# Through-focus signal of a weak Gaussian phase defect: a two-mode model

## Setup and conventions

I want the central intensity of a small phase defect on an EUV mask blank as a function of focus, in an actinic microscope whose focus stack runs over plus and minus 2000 nm at the mask. The wavelength is 13.5 nm.

I use these premises:

- A plane wave illuminates the mask coherently at normal incidence. I divide all fields by the background amplitude, so the background intensity is 1.
- Time dependence is $e^{-i\omega t}$, and $k=2\pi/\lambda$. A longer optical path therefore means a larger phase.
- The coordinate $z$ is the position of the plane in focus, measured from the mask along the reflected wave. For $z<0$ the image shows the field continued backwards from the mask.
- Propagation is paraxial. The pupil is unrestricted: every transverse wavenumber passes with unit weight.
- All lengths refer to the mask side.

The defect has the phase

$$\phi(r)=\phi_0\,e^{-r^2/w^2},\qquad \phi_0>0 .$$

For the numbers I take an assumed width $w=$ 60 nm and an assumed peak phase $\phi_0=$ 0.2 rad. If the reflecting surface is rigidly displaced into a pit of depth $d$, the path grows by $2d$ and $\phi_0=4\pi d/\lambda$. In this picture the assumed phase corresponds to $d=$ 0.215 nm.

The quantity I follow is the central contrast $C(z)=I(0,z)-1$. The general statement to be checked is

$$C(z)\simeq S(u)=\frac{2\phi_0u}{1+u^2},\qquad u=\frac{\lambda z}{\pi w^2},$$

to first order in $\phi_0$.

## Two modes

I replace the mask by one that emits a plane wave and a single Gaussian mode:

$$E(r,0)=1+i\phi_0\,e^{-r^2/w^2}.$$

This is the phase mask $e^{i\phi}$ cut off after the linear term. I now treat it as a model in its own right and keep every power of $\phi_0$ that it produces. Its local intensity at $z=0$ is $1+\phi_0^2e^{-2r^2/w^2}$, so it is a phase mask to first order, with an amplitude part at second order.

After removal of the common factor $e^{ikz}$, the paraxial equation reads

$$\frac{\partial E}{\partial z}=\frac{i}{2k}\nabla_\perp^2E .$$

The plane wave stays equal to 1. For the Gaussian I set $\rho=r/w$. Since $u=2z/(kw^2)$, the equation becomes $\partial_uG=\tfrac{i}{4}\nabla_\rho^2G$. Its solution with $G=e^{-\rho^2}$ at $u=0$ is

$$G(\rho,u)=\frac{1}{1+iu}\exp\!\left(-\frac{\rho^2}{1+iu}\right).$$

To check it I write $s=1+iu$. Both sides of the equation then equal $i\left(\rho^2/s^3-1/s^2\right)e^{-\rho^2/s}$.

On the axis the field of the model is

$$A_2(u)=1+\frac{i\phi_0}{1+iu}=1+\phi_0\,\frac{u+i}{1+u^2}.$$

Defocus has turned part of the scattered amplitude from the imaginary direction into the real one, where it interferes with the background.

Neither mode can be dropped. The plane wave alone has constant intensity. The Gaussian alone has the central intensity $\phi_0^2/(1+u^2)$, which is even in $u$. The part of the signal that is odd in focus comes from the interference of the two.

## The signal in closed form

Taking the squared modulus gives

$$1+C_2=\left(1+\frac{\phi_0u}{1+u^2}\right)^2+\frac{\phi_0^2}{(1+u^2)^2}.$$

The two quadratic terms add up to $\phi_0^2(u^2+1)/(1+u^2)^2=\phi_0^2/(1+u^2)$. Hence

$$C_2(u)=\frac{2\phi_0u}{1+u^2}+\frac{\phi_0^2}{1+u^2}.$$

The first term is odd in $u$ and the second is even. Half the difference of two images at opposite focus is therefore

$$\frac{C_2(u)-C_2(-u)}{2}=\frac{2\phi_0u}{1+u^2}=S(u).$$

In the two-mode model this holds for any $\phi_0$, with no weak-phase limit. The general formula is thus the focus-odd part of the model, exactly.

An angle makes the extrema visible. With $\theta=\arctan u$,

$$\frac{1}{1+iu}=\frac{1+e^{-2i\theta}}{2},\qquad S=\phi_0\sin2\theta .$$

The amplitude of the Gaussian on the axis moves on a circle as the focus changes. Because a sine lies between $-1$ and 1, $|S|\le\phi_0$. Equality requires $\theta=\pm\pi/4$, which means $u=\pm1$, or

$$z=\pm z_R,\qquad z_R=\frac{\pi w^2}{\lambda}.$$

The odd signal has half its peak value at $2\theta=\pi/6$ and $2\theta=5\pi/6$. These are $u=\tan(\pi/12)=2-\sqrt3$ and $u=\tan(5\pi/12)=2+\sqrt3$.

## Extrema of the complete two-mode signal

A single image contains the even term too, and this moves its extrema. The derivative of $C_2=\phi_0(2u+\phi_0)/(1+u^2)$ vanishes when

$$(1+u^2)-u(2u+\phi_0)=0\quad\Longrightarrow\quad u^2+\phi_0u-1=0 .$$

The roots are

$$u_\pm=-\frac{\phi_0}{2}\pm\sqrt{1+\frac{\phi_0^2}{4}} .$$

At a root, $2u+\phi_0=(1+u^2)/u$, so the extreme contrast is $C_\pm=\phi_0/u_\pm$. The upper sign is the bright extremum and the lower sign the dark one.

The product of the roots is $-1$. It follows that

$$z_+z_-=-z_R^2,\qquad C_+C_-=-\phi_0^2 .$$

The geometric means of the two distances and of the two contrast magnitudes therefore return $z_R$ and $\phi_0$ without a small-phase expansion. From $z_R$ the width follows as $w=\sqrt{\lambda z_R/\pi}$.

## Numbers for the focus stack

For the model defect, $z_R=$ 838 nm. The first table gives the two-mode contrast at equal distances on both sides of the mask.

| distance (nm) | $u$ at $+z$ | $C_2$ at $+z$ | $C_2$ at $-z$ | half difference |
|---|---|---|---|---|
| 500 | 0.597 | 0.20552 | -0.14654 | 0.17603 |
| 838 | 1 | 0.22000 | -0.18000 | 0.20000 |
| 1000 | 1.19 | 0.21340 | -0.18041 | 0.19691 |
| 2000 | 2.39 | 0.14851 | -0.13657 | 0.14254 |

At $z=0$ the model gives $C_2=\phi_0^2=$ 0.0400, which is its even term alone.

The bright extremum lies at $z_+=$ 758 nm with $C_+=$ 0.2210. The dark one lies at $z_-=$ −926 nm with $C_-=$ −0.1810. Both are inside the stack. The inner half-peak distance of the odd signal is 224 nm. The outer one is 3130 nm, beyond the end of the stack.

The stack length also sets a limit on the width. The peaks of $S$ fall within $|z|\le z_{\max}$ if

$$w\le\sqrt{\frac{\lambda z_{\max}}{\pi}},$$

which is 92.7 nm here. For a wider defect, $|u|<1$ throughout the stack. Since $dS/du=2\phi_0(1-u^2)/(1+u^2)^2$ is then positive, $S$ rises monotonically from one end of the stack to the other.

An example needs no new calculation. If I double the width to 120 nm, $z_R$ grows fourfold. The end of the stack then has the same $u$ as the first row of the table, and the odd signal there is again 0.17603.

## Comparison with the complete phase mask

Now I restore the whole mask function $e^{i\phi}$. Its expansion is

$$e^{i\phi(r)}=\sum_{n=0}^{\infty}\frac{(i\phi_0)^n}{n!}\,e^{-nr^2/w^2}.$$

The term $n$ is a Gaussian of width $w/\sqrt n$, so its defocus parameter is $nu$. On the axis,

$$A(u)=\sum_{n=0}^{\infty}\frac{(i\phi_0)^n}{n!\,(1+inu)} .$$

The two-mode model is the sum of the terms $n=0$ and $n=1$.

I can check this series against the Fresnel integral. With $s=r^2/w^2$ and the background separated, the integral on the axis is, for $u\ne0$,

$$A(u)=1+\frac{1}{iu}\int_0^\infty e^{is/u}\left[\exp\!\left(i\phi_0e^{-s}\right)-1\right]ds .$$

Expanding the bracket and integrating term by term reproduces the series. Direct numerical integration at $z=$ 500 nm gives a contrast of 0.18934, and the series gives 0.18934.

### The weak-phase limit

The terms left out of the model have the sum $R$. Since $|1+inu|\ge1$,

$$|R|\le\varrho=e^{\phi_0}-1-\phi_0 .$$

With $|A_2|\le1+\phi_0$ and $C=|A_2+R|^2-1$, I get

$$|C-S|\le\phi_0^2+2(1+\phi_0)\varrho+\varrho^2 .$$

The right-hand side does not depend on $u$. Divided by $\phi_0$ it tends to zero with $\phi_0$, because $\varrho$ begins with $\phi_0^2/2$. Hence $C/\phi_0\to2u/(1+u^2)$ uniformly in focus. This is the general statement.

### What the missing modes change

Multiplying the series by its complex conjugate and collecting powers gives

$$C=\phi_0\frac{2u}{1+u^2}+\phi_0^2c_2(u)+\phi_0^3c_3(u)+O(\phi_0^4),$$

$$c_2=\frac{1}{1+u^2}-\frac{1}{1+4u^2}=\frac{3u^2}{(1+u^2)(1+4u^2)},$$

$$c_3=\frac{u}{(1+u^2)(1+4u^2)}-\frac{u}{1+9u^2}=\frac{4u^3(1-u^2)}{(1+u^2)(1+4u^2)(1+9u^2)} .$$

The term $n=2$ supplies the $-1/(1+4u^2)$ in $c_2$. It cancels the even term of the two-mode model at $u=0$, as it must: a pure phase mask in focus has intensity 1 everywhere.

The series also shows a symmetry. Complex conjugation gives $A(u;\phi_0)^*=A(-u;-\phi_0)$, so

$$C(-u;\phi_0)=C(u;-\phi_0).$$

Odd powers of $\phi_0$ are therefore odd in focus, and even powers are even in focus. Half the difference of two images at opposite focus removes $c_2$ and every other even order. What remains differs from $S$ by $\phi_0^3c_3$ and higher odd orders.

At $u=\pm1$ the coefficient $c_3$ vanishes. At the peak positions of $S$, the half difference of the complete phase mask is thus $\pm\phi_0+O(\phi_0^5)$.

The second table shows the complete phase mask with the same assumed parameters.

| distance (nm) | $C$ at $+z$ | $C$ at $-z$ | half difference | $S$ |
|---|---|---|---|---|
| 500 | 0.18934 | -0.16336 | 0.17635 | 0.17603 |
| 838 | 0.21198 | -0.18802 | 0.20000 | 0.20000 |
| 1000 | 0.20731 | -0.18630 | 0.19680 | 0.19691 |
| 2000 | 0.14658 | -0.13802 | 0.14230 | 0.14254 |

### Extrema of the phase mask

Near $u=1$ the second derivative of $2u/(1+u^2)$ is $-1$, and $c_2'(1)=-9/50$. Setting the derivative of $C$ to zero to leading order puts the bright extremum at

$$u_b=1-\frac{9}{50}\phi_0+O(\phi_0^2),\qquad C_b=\phi_0+\frac{3}{10}\phi_0^2+O(\phi_0^3).$$

The symmetry then puts the dark extremum at

$$u_d=-1-\frac{9}{50}\phi_0+O(\phi_0^2),\qquad C_d=-\phi_0+\frac{3}{10}\phi_0^2+O(\phi_0^3).$$

For comparison, expanding the two-mode roots gives shifts of $-\phi_0/2$ in $u$ and an even contrast term of $\phi_0^2/2$. The two-mode model has the right direction of both corrections, with different coefficients.

The numerical extrema of the complete phase mask are at 808 nm with contrast 0.2121, and at −868 nm with contrast −0.1881. The geometric mean of the contrast magnitudes is 0.19977, against the input phase of 0.2. The geometric mean of the distances is 837.4 nm, against $z_R=$ 837.8 nm. In the two-mode model both agreements are identities. For the phase mask the symmetry removes the relative error of first order in $\phi_0$, so the error begins at order $\phi_0^2$.

The focus position $z$ runs through the whole stack in the plot of $S$, $C_2$ and $C$, with $\lambda=$ 13.5 nm, $w=$ 60 nm and $\phi_0=$ 0.2 rad held fixed. At $z=0$ the two-mode contrast stays at $\phi_0^2$, while $S$ and the contrast of the complete phase mask pass through zero. Away from focus, the curve of the complete mask lies between the other two on both sides.

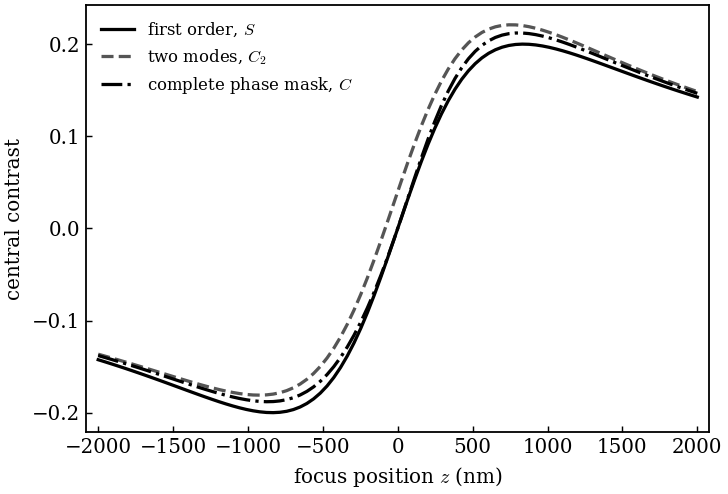

## Result

One plane wave and one Gaussian mode give

$$\frac{C_2(z)-C_2(-z)}{2}=\frac{2\phi_0u}{1+u^2},\qquad u=\frac{\lambda z}{\pi w^2},$$

for every $\phi_0$, with extrema $\pm\phi_0$ at $z=\pm\pi w^2/\lambda$. For the complete phase mask the same expression is the contrast to first order in $\phi_0$. With the sign convention used here, a defect that lengthens the path is bright for $z>0$ and dark for $z<0$ in this order, and reversing the sign of $\phi_0$ exchanges the two sides.